Dear colleague,

When the two spin bands of a ferromagnet have different densities of states at the Fermi level, the charge that your gate draws to the surface is shared unequally between them and changes the magnetic moment. I derive below the moment per screening electron and the moment per unit area induced by a given field, and then evaluate both for a model of your cobalt surface facing vacuum.

## Premises and conventions

I use SI units, with $e>0$ the elementary charge. The metal fills $z>0$ and the vacuum gap lies at $z<0$. A planar gate produces a uniform static field in the gap, and $E$ is its component along the **outward** normal, which points along $-z$. A positive $E$ therefore means a gate that is negative with respect to the metal. All densities and potentials below are changes from the ungated state.

1. The magnet is a single collinear domain at zero temperature. I call an electron "up" if its magnetic moment is parallel to the magnetisation and "down" if it is antiparallel. The two kinds contribute $+\mu_B$ and $-\mu_B$ along the magnetisation, which amounts to $g=2$ and no orbital moment.

2. The response is local, in the sense of Thomas and Fermi: at each depth the two bands shift rigidly. Their densities of states at the Fermi level, $D_\uparrow$ and $D_\downarrow$, are counted per unit volume and energy. They are independent of depth up to $z=0$ and constant over the energy range covered by the shifts.

3. The shifts consist of an electrostatic part and an exchange part. With $\delta n_\uparrow$ and $\delta n_\downarrow$ the induced number densities, define
$$\delta n=\delta n_\uparrow+\delta n_\downarrow,\qquad \delta m=\delta n_\uparrow-\delta n_\downarrow .$$
The induced charge density is $-e\,\delta n$ and the induced magnetisation is $\mu_B\,\delta m$. In an electrostatic potential $\phi(z)$ the band energies change by
$$\delta\varepsilon_\uparrow=-e\phi-J\,\delta m,\qquad \delta\varepsilon_\downarrow=-e\phi+J\,\delta m. \tag{1}$$
The constant $J\ge 0$ has the dimension of energy times volume, and the exchange splitting changes by $2J\,\delta m$.

4. The electrons are in equilibrium with the bulk and can reverse their spins. Both bands thus have one electrochemical potential, which the bulk holds fixed, and $\phi\to0$ as $z\to\infty$.

5. The ions are fixed and unpolarisable. No induced charge sits in surface states or spills into the gap.

6. With the abbreviations
$$D=D_\uparrow+D_\downarrow>0,\qquad \Delta=D_\uparrow-D_\downarrow ,$$
the parameters obey $JD<1$. I show below that this makes the band and exchange energy a minimum in the ungated state.

## Local response of the two bands

A band that rises by $\delta\varepsilon_\sigma$ at fixed electrochemical potential loses the electrons in an energy slice of that width. By premise 2 this gives $\delta n_\sigma=-D_\sigma\,\delta\varepsilon_\sigma$ for $\sigma=\uparrow,\downarrow$. Inserting (1),

$$\delta n_\uparrow=D_\uparrow\,(e\phi+J\,\delta m),\qquad \delta n_\downarrow=D_\downarrow\,(e\phi-J\,\delta m). \tag{2}$$

The difference and the sum of these equations are

$$\delta m=\Delta\,e\phi+JD\,\delta m,\qquad \delta n=D\,e\phi+J\Delta\,\delta m .$$

The first contains the exchange feedback: an induced moment shifts the bands so as to increase itself. Solving it gives

$$\delta m=\frac{\Delta}{1-JD}\,e\phi . \tag{3}$$

I insert this into the second and use $D^2-\Delta^2=4D_\uparrow D_\downarrow$:

$$\delta n=\chi\,e\phi,\qquad \chi=D+\frac{J\Delta^2}{1-JD}=\frac{D-4JD_\uparrow D_\downarrow}{1-JD}. \tag{4}$$

By premise 6, the first form of $\chi$ shows that $\chi\ge D>0$. The second form then shows that $D-4JD_\uparrow D_\downarrow>0$.

In the ratio of (3) to (4), the potential and the factor $1-JD$ both cancel. At every depth $\delta m=\eta\,\delta n$ with one and the same $\eta$, and the moment per added screening electron is

$$\boxed{\;\mu_B\,\eta=\mu_B\,\frac{D_\uparrow-D_\downarrow}{D_\uparrow+D_\downarrow-4JD_\uparrow D_\downarrow}\;} \tag{5}$$

The separate densities follow from $\delta n_{\uparrow,\downarrow}=(\delta n\pm\delta m)/2$:

$$\delta n_\uparrow=D_\uparrow\,\frac{1-2JD_\downarrow}{1-JD}\,e\phi,\qquad \delta n_\downarrow=D_\downarrow\,\frac{1-2JD_\uparrow}{1-JD}\,e\phi . \tag{6}$$

Dividing these by $-D_\uparrow$ and $-D_\downarrow$ gives the two band shifts, and so the energy range over which premise 2 must hold.

## Stability

Take both densities of states to be nonzero for this step. Adding $\delta n_\sigma$ electrons to a band fills a slice of width $\delta n_\sigma/D_\sigma$, at a mean energy of half that width above the Fermi level. The exchange energy whose derivatives give the shifts in (1) is $-J\,\delta m^2/2$. Together they make the energy density

$$w=\frac{\delta n_\uparrow^2}{2D_\uparrow}+\frac{\delta n_\downarrow^2}{2D_\downarrow}-\frac J2\,(\delta n_\uparrow-\delta n_\downarrow)^2 ,$$

and the conditions $\partial w/\partial\,\delta n_\sigma=e\phi$ reproduce (2). The matrix of second derivatives of $w$ has the determinant

$$\det\begin{pmatrix}1/D_\uparrow-J & J\\ J & 1/D_\downarrow-J\end{pmatrix}=\frac{1-JD}{D_\uparrow D_\downarrow}.$$

A positive definite $w$ requires this determinant to be positive, that is, $JD<1$. Conversely, $JD<1$ implies $JD_\sigma<1$ for each band, so the diagonal elements are positive as well. Premise 6 is therefore equivalent to $w$ being positive definite.

The energy also gives a second route to (5). At fixed $\delta n$, the minimum of $w$ with respect to $\delta m$ satisfies

$$\frac{\delta n+\delta m}{4D_\uparrow}-\frac{\delta n-\delta m}{4D_\downarrow}-J\,\delta m=0 .$$

Multiplying by $4D_\uparrow D_\downarrow$ gives $(D-4JD_\uparrow D_\downarrow)\,\delta m=\Delta\,\delta n$. The screening electrons thus divide between the bands in the proportion that costs the least energy.

## Screening profile and surface moment

Poisson's equation with the charge density $-e\,\delta n$ and the response (4) reads

$$\frac{d^2\phi}{dz^2}=\frac{e\,\delta n}{\varepsilon_0}=\frac{\phi}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_0}{e^2\chi}} . \tag{7}$$

Since $\chi\ge D$, the screening length $\lambda$ is real and does not exceed its value at $J=0$.

By premise 5 there is no sheet charge at $z=0$, so the field is continuous there. Its $z$ component in the gap is $-E$, which gives $d\phi/dz=E$ at the surface. The solution that meets this condition and vanishes in the bulk is

$$\phi(z)=-E\lambda\,e^{-z/\lambda},\qquad \delta n(z)=-\frac{\varepsilon_0E}{e\lambda}\,e^{-z/\lambda},\qquad \delta m(z)=\eta\,\delta n(z). \tag{8}$$

Charge and moment decay over the same length. The number of added electrons per unit area is

$$N_s=\int_0^\infty\delta n\,dz=-\frac{\varepsilon_0E}{e},$$

in agreement with Gauss's law: an outward field leaves the surface positively charged. I define the surface magnetisation $M_s$ as the induced moment per unit area, counted along the magnetisation:

$$M_s=\mu_B\int_0^\infty\delta m\,dz=\mu_B\,\eta\,N_s=-\eta\,\frac{\mu_B\varepsilon_0}{e}\,E . \tag{9}$$

With $\mu_0\varepsilon_0=1/c^2$, the surface magnetoelectric coefficient is

$$\boxed{\;\alpha_s\equiv\mu_0\frac{dM_s}{dE}=-\eta\,\frac{\mu_B}{ec^2}\;} \tag{10}$$

The screening length has dropped out, because Gauss's law fixes the total charge and (5) fixes the moment per charge. If you place a charge $Q=\varepsilon_0EA$ on a surface of area $A$, its moment changes by $-\eta\mu_BQ/e$. A measurement of that moment and of $Q$ therefore determines $\eta$, including its sign.

## What exchange does, and the half-metal

In terms of the polarisation of the Fermi-level density of states, $P=\Delta/D$, equation (5) becomes

$$\eta=\frac{P}{1-JD\,(1-P^2)} . \tag{11}$$

The denominator is positive and at most 1. Hence $\eta$ has the sign of $P$, equals $P$ at $J=0$, and obeys $|\eta|\ge|P|$. If the down band has the larger density of states, $\eta$ is negative, and removing electrons increases the moment.

In a half-metal the Fermi level lies in a gap of one band, and I require that it stay within that gap under the shifts (1). That band then takes up no electrons. For $D_\downarrow=0$ we have $\delta m=\delta n$ and $\eta=+1$, while for $D_\uparrow=0$ we have $\delta m=-\delta n$ and $\eta=-1$. The moment per screening electron is $\pm\mu_B$, and next to vacuum

$$\left|\mu_0\frac{dM_s}{dE}\right|=\frac{\mu_B}{ec^2}=\frac{\hbar}{2m_ec^2}, \tag{12}$$

where I used $\mu_B=e\hbar/2m_e$, with $m_e$ the electron mass. This equals 6.44 × 10⁻²² T m²/V and contains neither $J$ nor the density of states of the conducting band.

The half-metal value is not an upper bound. From (5),

$$1-\eta^2=\frac{4D_\uparrow D_\downarrow\,(1-2JD_\uparrow)(1-2JD_\downarrow)}{(D-4JD_\uparrow D_\downarrow)^2}.$$

The two brackets in the numerator add up to $2(1-JD)>0$, so at most one of them is negative. With both bands conducting, $|\eta|$ therefore exceeds 1 when the larger density of states obeys $2JD_\sigma>1$. By (6), the other band then loses electrons while the total number rises. For example, $JD_\uparrow=1/5$ and $JD_\downarrow=3/5$ satisfy premise 6 and give $\eta=-5/4$.

Equation (11) shows how exchange carries $\eta$ past the half-metal value, and I plot it against $P$ for $JD=0$, $1/2$ and $4/5$. All three curves end at $\eta=\pm1$ for $P=\pm1$, but in between exchange raises $|\eta|$ above the line $\eta=P$. The curve for $JD=1/2$ still stays within the half-metal values, whereas that for $JD=4/5$ exceeds them for $1/4<|P|<1$ and has the example just given as its minimum, at $P=-1/2$.

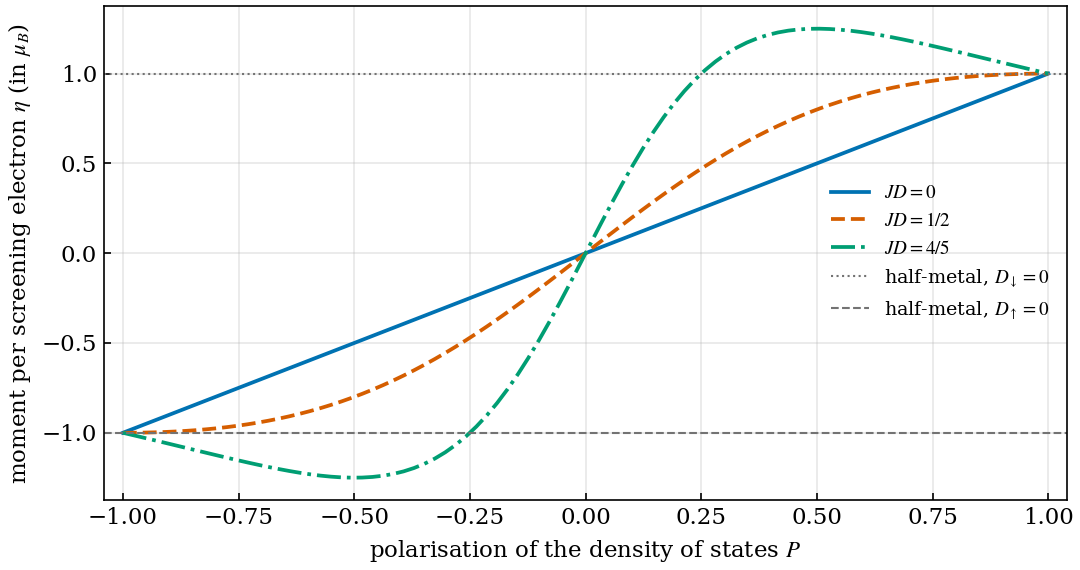

## Numerical illustration

For your cobalt surface facing vacuum I substitute a model ferromagnet with assumed parameters, so the results belong to the model and are not data for cobalt. I assume a volume per atom $\Omega$ of 0.011 nm³. The assumed densities of states per atom are $D_\uparrow\Omega$ = 0.2 eV⁻¹ and $D_\downarrow\Omega$ = 0.8 eV⁻¹, and the assumed exchange constant is $J/\Omega$ = 0.5 eV.

These values give $JD$ = 0.50, which satisfies premise 6, and $P$ = −0.60. Equation (11) yields $\eta$ = −0.882, so exchange multiplies the moment per screening electron by 1.47.

Now apply an outward field $E$ of 1 V/nm. Equations (6) to (10) give:

| Quantity | Value |
|---|---|
| Screening length $\lambda$ | 0.0211 nm |
| Surface potential $\phi(0)$ | −21.1 mV |
| Shift of the up band at $z=0$ | 8.46 meV |
| Shift of the down band at $z=0$ | 33.8 meV |
| Added electrons $N_s$ | −0.0553 nm⁻² |
| Surface magnetisation $M_s/\mu_B$ | 0.0488 nm⁻² |
| Coefficient $\alpha_s$ | 5.68 × 10⁻²² T m²/V |

Both bands rise, and premise 2 requires each density of states to be constant over the listed shift below the Fermi level. The length $\lambda$ is 0.095 times the atomic spacing $\Omega^{1/3}$, so the profile (8) describes the continuum of premise 2 on a scale below one atom. The values of $N_s$, $M_s$ and $\alpha_s$ do not contain $\lambda$.

Of the electrons removed, a fraction $(1-\eta)/2$ = 0.941 comes from the down band, so the moment grows. On a gated area $A$ of 1 mm², the model surface gains a moment $M_sA$ of 4.52 × 10⁻¹³ A m², and it loses the same amount when you reverse the field.